# Steady surface stoichiometry and harmonic etch-rate law

## Premises and notation

A two-component solid AB is etched from columns of sites. One atom of each column is exposed at a time, and when it leaves it exposes the next atom below.

- An exposed A atom leaves with first-order constant $k_A>0$, an exposed B atom with $k_B>0$. Nothing redeposits.
- The bulk has A fraction $x$, with $0<x<1$.
- The order of atoms down a column is a Markov chain. An A atom follows an A atom with probability $x+c(1-x)$, and follows a B atom with probability $x(1-c)$.

The number $c<1$ measures the bulk order. At $c=0$ the exposed atom is independent of the one that left. At $x=\tfrac12$, $c=-1$ the two kinds alternate strictly.

The surface fraction of A is $\theta(t)$, with $\theta(0)=\theta_0$. The removal rate per site is $R(t)$, and $n(t)$ is the number of atoms removed per site since $t=0$. A star marks steady values. Two ratios are used:

$$r=\frac{k_B}{k_A},\qquad \rho=\frac{x\,k_B}{(1-x)\,k_A}.$$

## Statement

**Steady state.** For every admissible $c$,

$$\theta^*=\frac{x k_B}{x k_B+(1-x)k_A}=\frac{\rho}{1+\rho},\qquad \frac1{R^*}=\frac{x}{k_A}+\frac{1-x}{k_B}.$$

**Relaxation.** The composition approaches $\theta^*$ exponentially at the rate

$$\lambda=(1-c)\,[\,x k_B+(1-x)k_A\,].$$

Independent exposure gives $\lambda=xk_B+(1-x)k_A$. Strict alternation gives twice this value at $x=\tfrac12$, namely $\lambda=k_A+k_B$.

**Removed amount.** With $R_0=k_A\theta_0+k_B(1-\theta_0)$,

$$n(t)=R^*t+\Delta\,(1-e^{-\lambda t}),\qquad \Delta=\frac{R_0-R^*}{\lambda}.$$

**Sensitivity.** The local scaling exponents of the steady rate are the surface fractions:

$$\frac{\partial\ln R^*}{\partial\ln k_A}=\theta^*,\qquad \frac{\partial\ln R^*}{\partial\ln k_B}=1-\theta^*.$$

The component that covers more of the surface therefore has the larger control over the rate.

## Dimensional analysis

The quantities $k_A$, $k_B$ and $t$ contain one dimension, time. The numbers $x$, $c$ and $\theta_0$ have none. Hence

$$\theta=F(r,\;k_At,\;x,\;c,\;\theta_0),\qquad \frac{R^*}{k_A}=G(r,x).$$

The steady state loses three arguments: $k_At$, $\theta_0$ and $c$. Its composition depends on the remaining two through $\rho$ alone. Multiplying both rate constants by the same factor leaves $\theta^*$ unchanged, multiplies $R^*$ and $\lambda$ by that factor, and leaves $\Delta$ unchanged.

If each removed atom lowers its column by a mean height $h$, the steady etch velocity is $v=hR^*=hk_A\,G(r,x)$.

## Regimes and leading corrections

### Rate-constant ratio

| Regime | $\theta^*$ | $R^*$ | $\lambda/(1-c)$ |
|---|---|---|---|
| $\rho\gg1$ | $1-\rho^{-1}+O(\rho^{-2})$ | $(k_A/x)[1-\rho^{-1}+O(\rho^{-2})]$ | $xk_B(1+\rho^{-1})$ |
| $\rho\ll1$ | $\rho-\rho^2+O(\rho^3)$ | $[k_B/(1-x)][1-\rho+O(\rho^2)]$ | $(1-x)k_A(1+\rho)$ |

To leading order at given $x$ and $c$, for $\rho\gg1$ component A covers the surface, $R^*$ is proportional to $k_A$ and $\lambda$ is proportional to $k_B$. For $\rho\ll1$ the roles of A and B are exchanged. The crossover is at $\rho=1$, or $r=(1-x)/x$. There $\theta^*=\tfrac12$, and the two terms of $1/R^*$ are equal.

How far from the crossover do the leading terms suffice? The plot shows $\theta^*$, which equals $xR^*/k_A$, against $\rho$ together with its leading terms, $\rho$ below the crossover and 1 above it; the curves are the same for every fixed $x$ and $c$. The leading terms are too large by a factor of 2 at $\rho=1$, but only by 10 percent one decade away on either side.

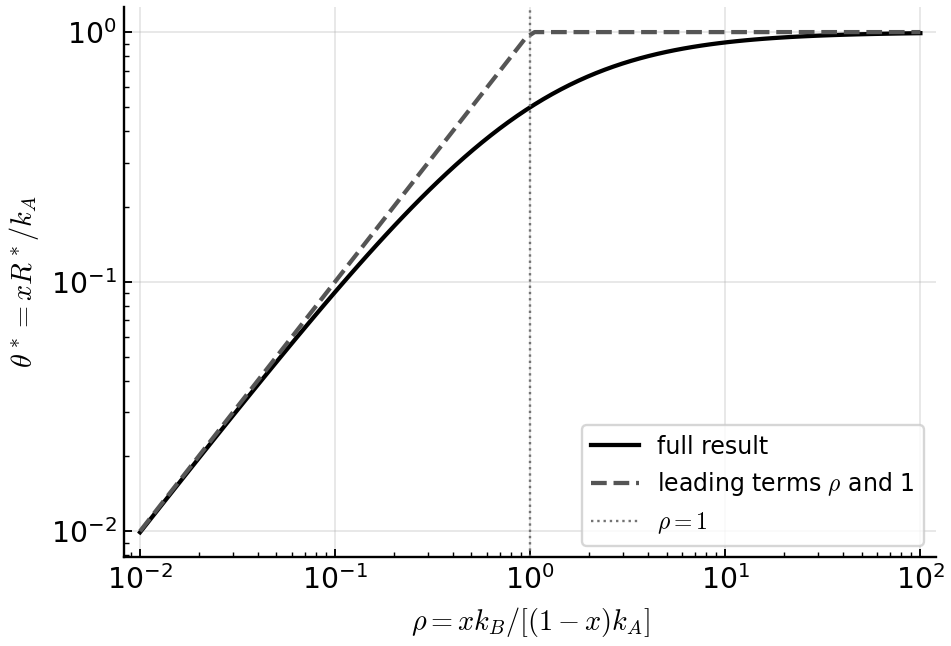

For nearly equal constants put $\varepsilon=r-1$. Then

$$\theta^*=x+x(1-x)\varepsilon-x^2(1-x)\varepsilon^2+O(\varepsilon^3),$$

$$\frac{R^*}{k_A}=1+(1-x)\varepsilon-x(1-x)\varepsilon^2+O(\varepsilon^3).$$

Successive corrections have the ratio $-x\varepsilon$, so this regime requires $x\lvert\varepsilon\rvert\ll1$.

### Bulk composition

At fixed $r$ and $x\to0$,

$$\theta^*=rx-r(r-1)x^2+O(x^3),\qquad R^*=k_B[1-(r-1)x+O(x^2)].$$

The condition is $\lvert r-1\rvert x\ll1$. The limit $x\to1$ follows by exchanging A with B, $x$ with $1-x$ and $r$ with $1/r$. The composition crossover lies at $x=1/(1+r)$. For large $r$ a small bulk fraction of the slow component is thus enough to cover half the surface.

### Bulk order

The probabilities of the chain must not be negative. With $m=\max(x,1-x)$ this demands $c\ge-(1-m)/m$, so that $1-c\le1/m$. The fastest relaxation at given $x$, $k_A$ and $k_B$ is therefore $[xk_B+(1-x)k_A]/m$. As $c\to1$ the relaxation time diverges as $1/(1-c)$, while $\theta^*$ and $R^*$ stay fixed.

### Time

For $\lambda t\ll1$,

$$\theta=\theta_0+(\theta^*-\theta_0)\lambda t+O(t^2),\qquad n=R_0t-\tfrac12(R_0-R^*)\lambda t^2+O(t^3).$$

For $\lambda t\gg1$, $\theta\to\theta^*$ and $n\to R^*t+\Delta$, with remainders proportional to $e^{-\lambda t}$. The composition crosses over at $t=1/\lambda$.

The removed amount has a second crossover. Let the initial surface have the bulk composition, $\theta_0=x$. Then $R_0$ is the arithmetic mean $xk_A+(1-x)k_B$, and

$$\Delta=\frac{x(1-x)(k_B-k_A)^2}{(1-c)[xk_B+(1-x)k_A]^2}\ge0.$$

The initial burst $\Delta$ equals the steady contribution $R^*t$ at $t_\Delta=\Delta/R^*$, where

$$\lambda t_\Delta=\frac{R_0}{R^*}-1=x(1-x)\frac{(r-1)^2}{r}.$$

If this number is much larger than 1, three stages follow one another: $n\approx R_0t$ for $t\ll1/\lambda$, a plateau $n\approx\Delta$ for $1/\lambda\ll t\ll t_\Delta$, and $n\approx R^*t$ for $t\gg t_\Delta$. At $x=\tfrac12$ the two times coincide for $r=3\pm2\sqrt2$.

## Numbers for an As-rich GaAs surface

Let A be As and B be Ga. The formula GaAs gives $x=\tfrac12$, and the model column alternates strictly, $c=-1$. The acid is represented by assumed constants $k_{\mathrm{As}}=$ 0.5 s$^{-1}$ and $k_{\mathrm{Ga}}=$ 4 s$^{-1}$, and the mean height per removed atom is an assumed $h=$ 0.15 nm. Half the columns initially expose As. The following values belong to this model.

| Quantity | Formula at $x=\tfrac12$, $c=-1$ | Value |
|---|---|---|
| Ratio $r=\rho$ | $k_{\mathrm{Ga}}/k_{\mathrm{As}}$ | 8 |
| Steady As fraction | $r/(1+r)$ | 0.889 |
| Steady removal rate | $2k_{\mathrm{As}}k_{\mathrm{Ga}}/(k_{\mathrm{As}}+k_{\mathrm{Ga}})$ | 0.889 s$^{-1}$ |
| Steady etch velocity | $hR^*$ | 0.133 nm/s |
| Relaxation time | $1/(k_{\mathrm{As}}+k_{\mathrm{Ga}})$ | 0.222 s |
| Initial burst $\Delta$ | $\tfrac12[(r-1)/(r+1)]^2$ | 0.302 atoms per site |
| Burst crossover $t_\Delta$ | $\Delta/R^*$ | 0.340 s |

The surface As:Ga ratio is $r$, although the steady etch removes equal numbers of As and Ga atoms. If a rinse sets both constants to zero at once, the As-rich composition reached at that moment remains.

The large-$\rho$ expansion through its first correction gives $\theta^*\approx$ 0.875. The remainder is $\rho^{-2}/(1+\rho^{-1})=$ 0.0139.

After 0.2 s the As fraction is 0.731 and 0.357 atoms per site have been removed. After 30 s the removed depth is 4.05 nm, of which the burst supplies 1.12 percent.

Doubling $k_{\mathrm{As}}$ multiplies the steady rate by 1.80, whereas doubling $k_{\mathrm{Ga}}$ multiplies it by 1.06. Removal of As is the controlling step.

The symmetry between the two components appears when $r$ is replaced by $1/r$:

| $r$ | $\theta^*$ | $R^*/k_{\mathrm{As}}$ | $R^*/\lambda$ | $\lambda t_\Delta$ |
|---|---|---|---|---|
| 1/8 | 0.111 | 0.222 | 0.198 | 1.53 |
| 1 | 1/2 | 1 | 1/2 | 0 |
| 8 | 0.889 | 1.78 | 0.198 | 1.53 |

The column $R^*/\lambda=2\theta^*(1-\theta^*)$ gives the atoms removed per site in one relaxation time at the steady rate. It cannot exceed $\tfrac12$.

## Proofs

**Balance equation.** An exposed A atom is replaced by B with probability $(1-c)(1-x)$, and an exposed B atom by A with probability $(1-c)x$. Replacements by the same kind do not change $\theta$. Averaging over many columns gives

$$\frac{d\theta}{dt}=(1-c)\,[\,xk_B(1-\theta)-(1-x)k_A\theta\,].$$

**Steady state and relaxation.** The bracket vanishes at the stated $\theta^*$, and $1-c$ cancels. The coefficient of $-\theta$ is $\lambda$, so the equation reads $d\theta/dt=-\lambda(\theta-\theta^*)$ and

$$\theta(t)=\theta^*+(\theta_0-\theta^*)e^{-\lambda t}.$$

**Harmonic law.** Every departure counts toward removal, hence $R=k_A\theta+k_B(1-\theta)$. Inserting $\theta^*$ gives

$$R^*=\frac{xk_Ak_B+(1-x)k_Ak_B}{xk_B+(1-x)k_A}=\frac{1}{x/k_A+(1-x)/k_B}.$$

Comparison with $\theta^*$ shows $k_A\theta^*=xR^*$. The atoms thus leave in the bulk proportion. Differentiating $-\ln(x/k_A+(1-x)/k_B)$ with respect to $\ln k_A$ gives $xR^*/k_A=\theta^*$, and the exponent for $k_B$ follows in the same way.

**Removed amount.** Since $R$ is linear in $\theta$, $R(t)=R^*+(R_0-R^*)e^{-\lambda t}$. Integration from 0 to $t$ gives $n(t)$, and expansion of the exponential gives the short-time form.

**Ratio regimes.** In terms of $\rho$,

$$R^*=\frac{k_A}{x}\,\frac{1}{1+\rho^{-1}}=\frac{k_B}{1-x}\,\frac1{1+\rho}.$$

The identity $1/(1+z)=1-z+z^2/(1+z)$, with $z=\rho^{-1}$ or $z=\rho$, gives the corrections and their remainders. For nearly equal constants, $\theta^*=x(1+\varepsilon)/(1+x\varepsilon)$ and $R^*/k_A=(1+\varepsilon)/(1+x\varepsilon)$. Expanding the common denominator gives the two series in $\varepsilon$.

**Composition regimes.** Write $\theta^*=rx/[1+(r-1)x]$ and $R^*=k_B/[1+(r-1)x]$, then expand in $x$.

**Burst.** For $\theta_0=x$,

$$x-\theta^*=\frac{x(1-x)(k_A-k_B)}{xk_B+(1-x)k_A}.$$

Multiplication by $k_A-k_B$ gives $R_0-R^*$, and division by $\lambda$ gives $\Delta$. Division of $R_0-R^*$ by $R^*$ instead gives $x(1-x)(k_A-k_B)^2/(k_Ak_B)$, which is the stated $\lambda t_\Delta$. Setting it to 1 at $x=\tfrac12$ yields $r^2-6r+1=0$, with roots $3\pm2\sqrt2$.